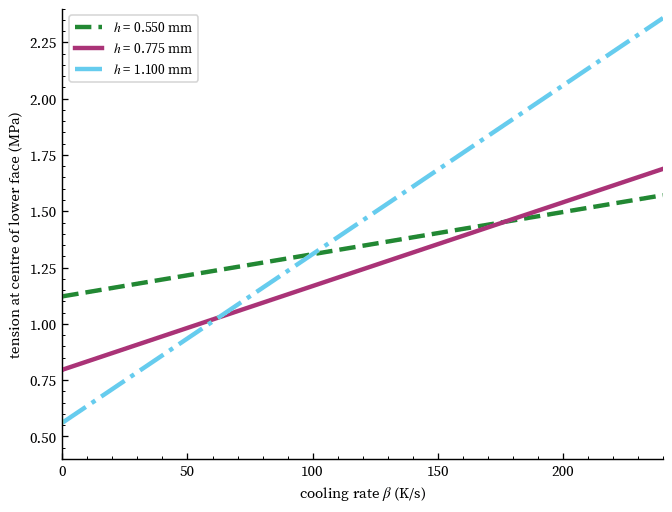

**Nomvula:** So for a 300 mm silicon wafer resting on an edge ring, two thicknesses cover every ramp. Take the thick one for slow cooling and the thin one for fast, and switch at 100 K/s, where green and light blue cross. The standard 0.775 mm is a compromise that never wins.

**Emre:** I think it wins over a wide range. Stay at your switching point and look straight down.

**Nomvula:** Magenta passes underneath, by roughly 0.14 MPa. So my crossing only compares two losers. The real switches are where magenta meets light blue and, later, where it meets green.

**Emre:** And a middle thickness has to win there. The intercepts are bending under the wafer's own weight, which scales as $1/h$. Steady cooling from both faces adds a tension proportional to $\beta h^2$, with $\beta$ the cooling rate. At fixed $\beta$ the sum is

$$\sigma(h)=\frac{a}{h}+b\beta h^2,$$

with $a$ and $b$ positive constants. Both terms are convex in $h$. If two thicknesses give equal tension, every thickness between them gives less.

**Nomvula:** Then at some rate 0.775 mm should beat all thicknesses, not just these two.

**Emre:** Set $d\sigma/dh=0$: $a/h=2b\beta h^2$. At the optimum the ramp part is half the weight part, so the total is 1.5 times the intercept.

**Nomvula:** Magenta starts near 0.80 MPa, so I follow it up to 1.20. That happens a little past 100 K/s, well inside its winning stretch. The same rule puts light blue's best rate where it reaches about 0.84 MPa, before it meets magenta.

**Emre:** Yes, but this ranks only the tension at the centre of the lower face, in an elastic model with rough hot constants and no temperature difference between centre and rim. A colder rim adds its own stress, largest at the edge, so I wouldn't read a slip limit from these lines.